**On the sum over pairs.** Let $\phi$ be the dihedral angle between one methyl bond and one facing bond, with $\phi=0$ eclipsed. Each vicinal pair contributes $f(\phi)=\sum_n a_n\cos n\phi$, and contributions add. The $m$ facing bonds lie at multiples of $2\pi/3$ in projection. Summing over the three methyl bonds multiplies harmonic $n$ by $\sum_{j=0}^{2}e^{2\pi i nj/3}$, which is 3 if $n$ is a multiple of 3 and 0 otherwise. The surviving harmonics do not change when $\phi$ shifts by $2\pi/3$, so all facing bonds add in phase:

$$V(\phi)=3m\,[a_0+a_3\cos3\phi+a_6\cos6\phi+\dots].$$

The methyl group alone does the filtering, so one facing bond already gives a threefold potential.

**On dimensions.** Define the barrier $W$ as the highest minus the lowest value of $V$, and keep harmonics up to $a_6$. Since $W$, $a_3$ and $a_6$ are energies, $W/|a_3|$ can depend only on $m$ and $r=a_6/a_3$. For $r=0$ it is $6m$.

Take ethane ($m=3$) with the given barrier of 2.9 kcal/mol. Then $|a_3|=W/18$ is 0.161 kcal/mol, or 6.99 meV per pair. Carry this $a_3$ over to methylamine ($m=2$) and methanol ($m=1$), and give lone pairs no term. The model barriers are then 1.93 and 0.967 kcal/mol, in the ratio 3 : 2 : 1 with ethane.

**On the neglected sixfold term.** With $c=\cos3\phi$, the angular part is $a_3[c+r(2c^2-1)]$, a parabola on $-1\le c\le1$ with its vertex at $c=-1/(4r)$.

- For $|r|\le1/4$ the vertex is not inside the interval. The extremes are $c=\pm1$, where the sixfold term has equal values, so $W=6m|a_3|$ has no correction in $r$.
- For $|r|>1/4$ the vertex is one of the extremes, and

$$W=3m|a_3|\,\frac{(1+4|r|)^2}{8|r|}.$$

Just above the threshold, $|r|=1/4+\eta$ gives $W\approx 6m|a_3|(1+4\eta^2)$. For large $|r|$, $W\approx 6m|a_6|+3m|a_3|$. The shape changes at $|r|=1/4$; the leading laws $6m|a_3|$ and $6m|a_6|$ cross at $|r|=1$.

How large must the sixfold term be before it changes the barrier? The plot shows $W$ in units of $6m|a_3|$ against $|r|$, with $m$ and $a_3$ held fixed, together with the two leading laws. The barrier stays flat up to $|r|=1/4$ and then rises smoothly above both laws; where they cross, it is 1.56 times their common value.

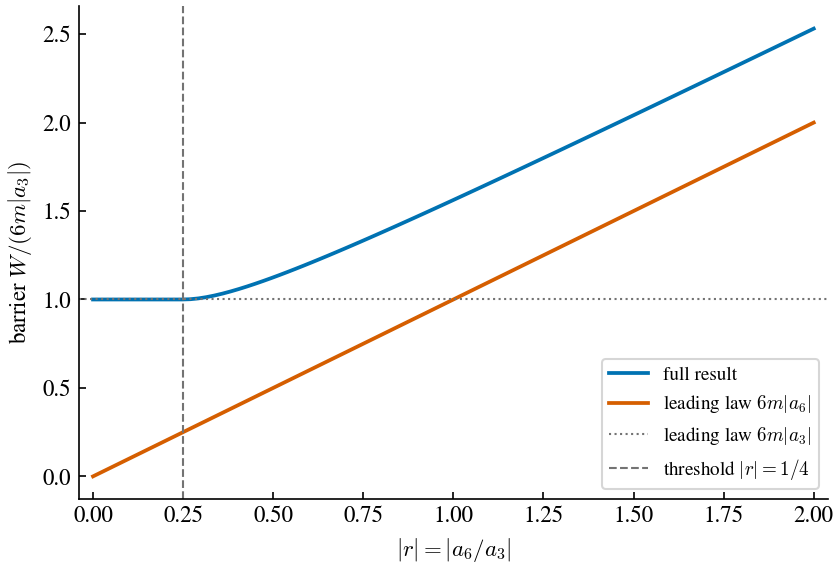

**On "hyperconjugation gives no barrier".** Since $\cos^2\phi=\tfrac12+\tfrac12\cos2\phi$, the methyl sum is $3/2$ at every angle. To find what survives beyond second order, let a filled orbital lie $\Delta$ below an empty one, in an orthogonal basis, with coupling $v=\beta\cos\phi$. Two electrons in the lower level change the energy by

$$f=\Delta-\sqrt{\Delta^2+4v^2}=-\frac{2v^2}{\Delta}+\frac{2v^4}{\Delta^3}-\frac{4v^6}{\Delta^5}+\dots$$

Even powers of $\cos\phi$ contain no $\cos3\phi$. The first surviving term is sixfold, $a_6=-\beta^6/(8\Delta^5)$ to leading order. Per facing bond, the energy at $\phi=\pi/6$ minus that at $\phi=0$ is, with $b=\beta/\Delta>0$,

$$\frac{D}{\Delta}=\sqrt{1+4b^2}+2\sqrt{1+b^2}-2\sqrt{1+3b^2}-1.$$

| Regime | $D/\Delta$ |
|---|---|
| $b\ll1$ | $\tfrac34b^6(1-5b^2)$ |
| $b\gg1$ | $2(2-\sqrt3)\,b-1$ |

The leading terms cross at $b=[8(2-\sqrt3)/3]^{1/5}$, which is 0.935. For an assumed $\beta$ of 1 eV and an assumed $\Delta$ of 10 eV, three facing bonds give $3D$ = 0.0214 meV, a fraction 1.70 × 10⁻⁴ of the ethane barrier.

**On where a threefold term can enter.** Add a constant to the coupling: $v=\beta_0+\beta\cos\phi$. Second order still stops at $\cos2\phi$. Fourth order contains $\cos^3\phi$ and gives $a_3=2\beta_0\beta^3/\Delta^3$. For $|\beta_0|\ll\beta\ll\Delta$ this yields $|r|=\beta^3/(16|\beta_0|\Delta^2)$, so the threshold $|r|=1/4$ lies at $|\beta_0|=\beta^3/(4\Delta^2)$. With the assumed values above, that is 2.50 meV.

**On temperature.** Let $r=0$, $a_3>0$, and treat the rotor classically with a constant moment of inertia. Measured from its minimum, the molar potential is $U=\tfrac W2(1+\cos3\phi)$. With $u=W/(2RT)$, the configuration integral is proportional to $e^{-u}I_0(u)$, where $I_n$ are modified Bessel functions, so

$$\langle U\rangle=\frac W2\left[1-\frac{I_1(u)}{I_0(u)}\right].$$

- Cold, $RT\ll W$: $e^{-u}I_0\approx(2\pi u)^{-1/2}(1+\tfrac1{8u})$ gives $\langle U\rangle\approx\tfrac12RT+(RT)^2/(4W)$.
- Hot, $RT\gg W$: $\ln I_0\approx u^2/4$ gives $\langle U\rangle\approx\tfrac12W-W^2/(8RT)$.

The leading terms cross at $T=W/R$, which is 1460 K for the ethane barrier. At 300 K the Bessel formula gives 0.352 kcal/mol and the two-term cold law 0.329 kcal/mol.